Dear colleague,

The carrier density that a flash anneal leaves in arsenic-doped germanium decays during the later contact anneal. If the arsenic is lost by irreversible capture of mobile donor–vacancy pairs, the density obeys

n(t) = [n₀⁻³ + 6kt]^(−1/3).

Here n is the free-electron density, n₀ its value at the start of the contact anneal, and t the time from that start. The constant k is defined by events: kn⁴ is the number of clusters formed per volume and time. Each event costs two carriers, so the carrier loss rate is 2kn⁴. I derive the law twice, first from pair capture and a rate equation, then from a critical configuration and random waiting times.

COMMON PREMISES

Write D⁺ for an active arsenic donor, V for a vacancy, (DV)⁻ for the mobile pair, and D₂V for the immobile cluster. Square brackets denote number densities. Both derivations use these premises:

(a) The layer is uniform, its temperature T is constant, and no arsenic leaves it.

(b) D₂V is neutral and does not dissolve during the anneal.

(c) Sources and sinks hold the density of neutral vacancies at a fixed value c_V.

(d) Electrons obey Boltzmann statistics, and the defects are dilute and ideal.

(e) Holes, charged vacancies and pairs are scarce compared with electrons. Charge neutrality then reads [D⁺] = n.

FIRST DERIVATION: PAIR CAPTURE AND A RATE EQUATION

Step 1. The density of pairs.

A neutral vacancy that takes up two electrons becomes V²⁻. In equilibrium at Fermi energy E_F,

[V²⁻] = g c_V exp[(2E_F − E₂)/(k_B T)],

where E₂ is the energy needed to put the two electrons on the vacancy and g is a ratio of degeneracies. Boltzmann statistics give

n = N_C exp[(E_F − E_C)/(k_B T)],

with E_C the conduction-band edge and N_C the effective density of states. Eliminating E_F gives

[V²⁻] = B c_V n²,
B = (g/N_C²) exp[(2E_C − E₂)/(k_B T)].

The pair forms by D⁺ + V²⁻ ⇌ (DV)⁻. Let this reaction stay in equilibrium, with mass-action constant K. Then

[(DV)⁻] = K [D⁺][V²⁻] = K B c_V n³.

One power of n comes from the donor and two come from the charge of the vacancy.

Step 2. The rate of events.

The capture reaction is (DV)⁻ + D⁺ → D₂V. With a constant capture coefficient κ, the number of events per volume and time is

κ [(DV)⁻][D⁺] = κ K B c_V n⁴ = k n⁴,
k = κ K B c_V.

Step 3. The carriers lost per event.

The capture itself joins a negative and a positive defect into a neutral one, so it takes no free electron. The electrons are lost when the pair is replaced. Three reactions make up one complete cycle:

(DV)⁻ + D⁺ → D₂V
D⁺ + V²⁻ → (DV)⁻
V⁰ + 2e⁻ → V²⁻

Their sum is

2D⁺ + V⁰ + 2e⁻ → D₂V.

Two active donors and two electrons disappear per cycle.

The stock of pairs and charged vacancies also shrinks as n falls, and this can be included in the count. Let S = [D⁺] + [(DV)⁻] be the density of arsenic outside clusters. Each event lowers S by two atoms per cluster, so dS/dt = −2kn⁴. Neutrality without holes, but with both negative defects kept, is [D⁺] = n + [(DV)⁻] + 2[V²⁻]. Hence

S = n + 2[(DV)⁻] + 2[V²⁻].

Since the pair density varies as n³ and the charged-vacancy density as n²,

dS/dn = 1 + 6[(DV)⁻]/n + 4[V²⁻]/n.

Under premise (e) the last two terms are dropped, and dS/dt = dn/dt. The rate equation is therefore

dn/dt = −2kn⁴.

Step 4. Solution.

Put y = n⁻³. Then

dy/dt = −3n⁻⁴ dn/dt = 6k.

The right side is constant, so y grows linearly from n₀⁻³:

n⁻³ = n₀⁻³ + 6kt.

Taking the inverse cube root gives the stated law. The factor 6 is the product of the two carriers lost per event and the three from differentiating n⁻³.

SECOND DERIVATION: A CRITICAL CONFIGURATION AND WAITING TIMES

This derivation does not specify which defect moves. It starts from the composition of the configuration through which a cluster must pass, and then adds up the times between random events.

Step 1. The density of critical configurations.

Let X be the neutral configuration at the bottleneck before D₂V is formed. It contains two arsenic atoms and one vacancy. Built from separate constituents, it is

2D⁺ + V⁰ + 2e⁻ ⇌ X.

Let the population of X that moves toward the cluster be the one in equilibrium with these constituents. The chemical potentials then satisfy

μ_X = 2μ_D + μ_V + 2μ_e.

For each ideal species i, write μ_i = μ_i° + k_B T ln(c_i/c°), where c_i is its density and c° is a common reference density. With

ΔG = μ_X° − 2μ_D° − μ_V° − 2μ_e°,

the equilibrium condition becomes

[X] = (c°)⁻⁴ exp[−ΔG/(k_B T)] c_V [D⁺]² n².

Neutrality turns the product [D⁺]²n² into n⁴. Let ν be the constant number of successful passages into the cluster per configuration X and time. The event rate per volume is ν[X] = kn⁴, with

k = ν (c°)⁻⁴ exp[−ΔG/(k_B T)] c_V.

This expression and κKBc_V describe the same event rate when both sets of premises hold. They are then two microscopic expressions for one coefficient.

Step 2. The time between events.

Take a volume Ω that contains N active donors, so that n = N/Ω. Let events be memoryless at given N. The total event rate in the volume is

W(N) = kΩ(N/Ω)⁴ = kN⁴/Ω³.

Counting distinct donor pairs replaces N² by N(N − 1), a relative change of 1/N that vanishes when Ω grows at fixed density. The waiting time for the next event has mean 1/W(N) and variance 1/W(N)². After the event N has dropped by two.

Let the volume start with N₀ active donors and end with N₁, where N₀ − N₁ is even. The mean time for this passage is the sum of the mean waiting times:

⟨t⟩ = (Ω³/k) Σ N⁻⁴,
N = N₀, N₀ − 2, …, N₁ + 2.

Step 3. The limit of a large volume.

The function x⁻⁴ decreases with x. On each interval from N − 2 to N, the integral of x⁻⁴/2 therefore lies between N⁻⁴ and (N − 2)⁻⁴. Adding the intervals gives

Σ N⁻⁴ < J < Σ N⁻⁴ + N₁⁻⁴ − N₀⁻⁴,

where

J = ½ ∫ x⁻⁴ dx from N₁ to N₀ = (N₁⁻³ − N₀⁻³)/6.

Multiply by Ω³/k and keep n₀ = N₀/Ω and n₁ = N₁/Ω fixed. The gap between the two bounds becomes (n₁⁻⁴ − n₀⁻⁴)/(kΩ), which tends to zero as Ω grows. Therefore

⟨t⟩ → (n₁⁻³ − n₀⁻³)/(6k).

It remains to show that the random passage time approaches this mean. The waiting times are independent, so their variances add. There are Ω(n₀ − n₁)/2 of them, and each variance is at most 1/(k²Ω²n₁⁸). Hence

Var(t) ≤ (n₀ − n₁)/(2k²Ωn₁⁸),

which also tends to zero. By Chebyshev's inequality, the passage time converges in probability to its limiting mean.

Now fix t > 0 and let n* be the density for which the limiting passage time equals t. A slightly higher density is reached before t, and a slightly lower one after t, with probability tending to one. Since N never increases, the density at time t is squeezed onto n*. Solving

t = (n*⁻³ − n₀⁻³)/(6k)

for n* gives [n₀⁻³ + 6kt]^(−1/3) again.

A finite volume shows the convergence in numbers. For a passage from 4000 to 2000 active donors, the sum of mean waiting times is 0.99839 times the integral result. The standard deviation of the passage time is 4.1 per cent of its mean.

WHAT EACH ROUTE ASSUMES

Both routes assume premises (a) to (e).

The first route also assumes that the mobile species is (DV)⁻, that it stays in equilibrium with D⁺ and V²⁻, and that D⁺ captures it with a constant coefficient κ. It treats the density as a smooth function of time from the outset.

The second route needs no statement about the mobile species. It assumes instead that the critical configuration has the composition 2D⁺ + V⁰ + 2e⁻, that its forward population is the equilibrium one, and that ν is constant. It also assumes memoryless events at given N and a large volume. The smooth decay is then a result.

HOW THE INITIAL ACTIVATION IS FORGOTTEN

Define the time

t₀ = 1/(6kn₀³).

The law becomes

n = n₀(1 + t/t₀)^(−1/3).

For t much longer than t₀ it approaches

n_late = (6kt)^(−1/3),

which contains no n₀. Because n₀⁻³ is positive, n lies below n_late at every t > 0, whatever the initial activation.

The loss of memory can be expressed as a sensitivity. Differentiating n⁻³ = n₀⁻³ + 6kt at fixed k and t gives

d ln n/d ln n₀ = (n/n₀)³ = 1/(1 + t/t₀).

A small relative change of n₀ reaches the final density reduced by this factor. Conversely, if k and t are known and n₀ is inferred from a late reading, a small relative error of that reading is multiplied by 1 + t/t₀.

The first halving of n takes 7t₀, because (n₀/2)⁻³ = 8n₀⁻³. The next halving starts from half the density and takes 8 times as long.

A MODEL CONTACT ANNEAL

Consider a model germanium layer held at 573 K. Sample A starts at n₀ = 4 × 10¹⁸ cm⁻³ and sample B at 8 × 10¹⁸ cm⁻³. I assume a capture coefficient κ = 2 × 10⁻¹⁸ cm³/s and a pair density of 4 × 10¹⁵ cm⁻³ at the starting electron density of A. The same κ and c_V apply to B. These assumptions give

k = κ[(DV)⁻]/n³ = 1.25 × 10⁻⁵⁸ cm⁹/s.

The corresponding times t₀ are 20.8 s for A and 2.60 s for B. The densities, all in cm⁻³, are:

After 6 s:
A 3.68 × 10¹⁸; B 5.37 × 10¹⁸; n_late 6.06 × 10¹⁸

After 60 s:
A 2.55 × 10¹⁸; B 2.77 × 10¹⁸; n_late 2.81 × 10¹⁸

After 600 s:
A 1.29 × 10¹⁸; B 1.30 × 10¹⁸; n_late 1.30 × 10¹⁸

The initial ratio of B to A is 2.00. After the longest anneal it is 1.010. For sample A at that time, the factor by which a small reading error grows when n₀ is inferred is 29.8.

The plot below shows the densities of A and B and the late law n_late against time, with k fixed at 1.25 × 10⁻⁵⁸ cm⁹/s and starting densities of 4 × 10¹⁸ cm⁻³ for A and 8 × 10¹⁸ cm⁻³ for B. Each sample stays near its starting density while t is much shorter than its t₀, then bends over and approaches n_late from below. B joins the late law first, and by the end of the plotted range the three curves nearly coincide.

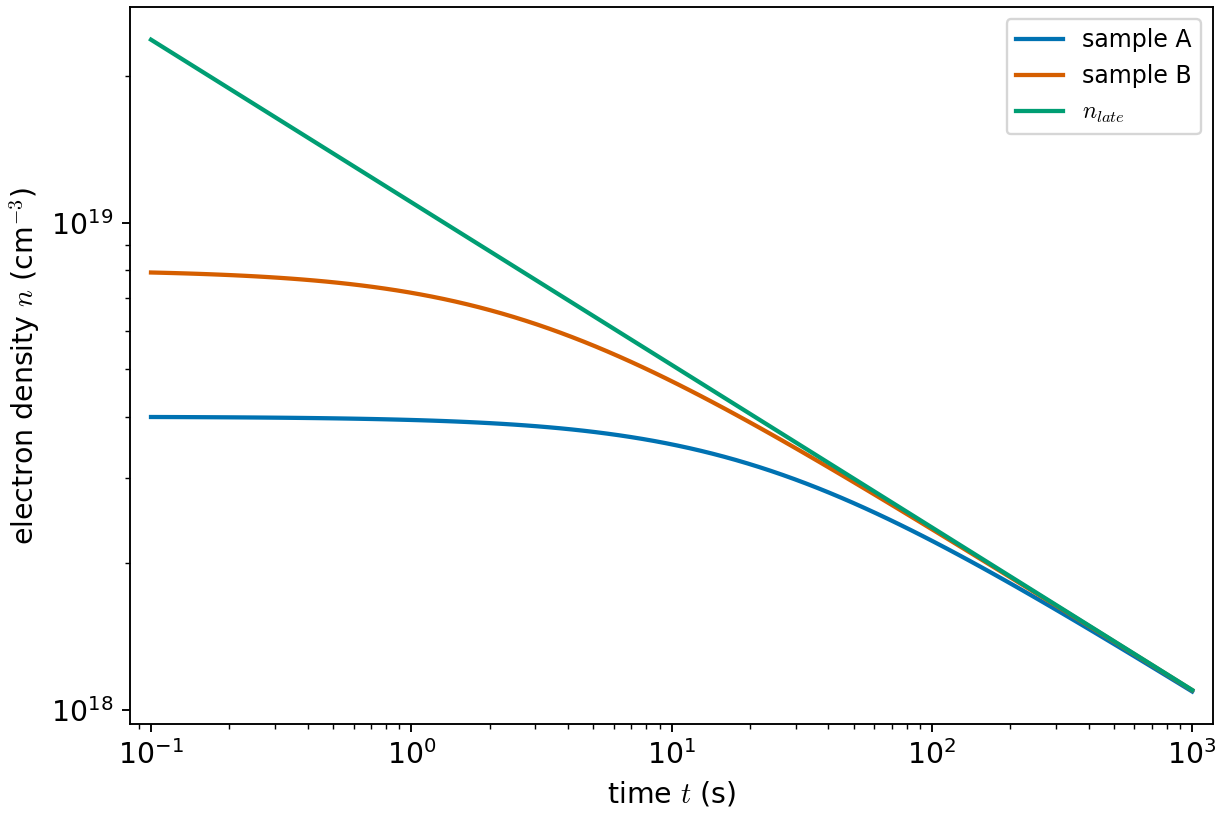

These values belong to the model. Three of its premises can be checked, the last two with one further assumed parameter each.

Pairs: the correction 6[(DV)⁻]/n in dS/dn is 2.4 per cent at the start of B. It varies as n², so it falls during the decay. The model leaves out the charged-vacancy term by premise.

Holes: with an assumed intrinsic density n_i = 10¹⁷ cm⁻³, the ratio of holes to electrons is (n_i/n)². In the list it is largest for A after 600 s, where it is 0.60 per cent.

Electron statistics: for a parabolic band, let z = exp[(E_F − E_C)/(k_B T)] and u = n/N_C. Fermi statistics give

u = (2/√π) ∫ √x dx/(1 + eˣ/z), with x from 0 to ∞.

For small z, expand the integrand in powers of z and integrate term by term. This yields u = z − z²/2^(3/2) + …, and inversion gives z/u = 1 + u/2^(3/2) + …. Both derivations contain two electron factors, each of which changes from n to N_C z. The event rate at given n is thus multiplied by

(z/u)² = 1 + u/√2 + ….

With an assumed N_C = 3 × 10¹⁹ cm⁻³, the first-order correction to the rate is 19 per cent at the start of B and 3.0 per cent for A after 600 s. The cube-root law rests on n being small compared with N_C.

USING THE LAW ON YOUR READINGS

Plot n⁻³ against time. Under the premises above, the points lie on a straight line of slope 6k and intercept n₀⁻³. Samples with different initial activation, but the same temperature and c_V, give parallel lines.

Two readings n₁ at t₁ and n₂ at t₂ determine both constants:

k = (n₂⁻³ − n₁⁻³)/[6(t₂ − t₁)],
n₀ = n₁[1 − 6kt₁n₁³]^(−1/3).

The second formula requires 6kt₁n₁³ < 1. As a made-up example, take 3 × 10¹⁸ cm⁻³ at 30 s and 1.5 × 10¹⁸ cm⁻³ at 400 s. They give k = 1.17 × 10⁻⁵⁸ cm⁹/s and n₀ = 3.97 × 10¹⁸ cm⁻³. A third reading then tests the straight line, since a straight line passes through any two readings at different times.

A logarithmic plot shows the approach to the late law through its slope:

d ln n/d ln t = −(1/3) t/(t + t₀).

At t = t₀ the slope is −1/6, and for t much longer than t₀ it tends to −1/3. A slope of smaller magnitude than 1/3 is therefore compatible with the same kinetics at early times.

A CONTACT ANNEAL WITH A CHANGING TEMPERATURE

Let the temperature now vary slowly enough for the equilibria used above to follow it, with the remaining premises valid at each instant. Then k becomes a function of time, and c_V may follow the temperature too. The substitution y = n⁻³ still works, since dy/dt = 6k(t). Integration gives

n⁻³ = n₀⁻³ + 6 ∫ k(t′) dt′, with t′ from 0 to t.

Successive anneal steps therefore add their contributions to n⁻³. If each step has a fixed k and a fixed duration, exchanging the steps leaves the final density unchanged. For any such schedule, the final density lies below

[6 ∫ k(t′) dt′]^(−1/3).

This bound does not contain n₀. For a given k(t), a higher activation after the flash can bring the final density closer to the bound but cannot lift it above. To raise the bound itself, the integral of k must be reduced. At fixed κ, K and B, k is proportional to c_V. Halving the vacancy density during the whole contact anneal therefore raises the bound by a factor of 2^(1/3), or 1.26.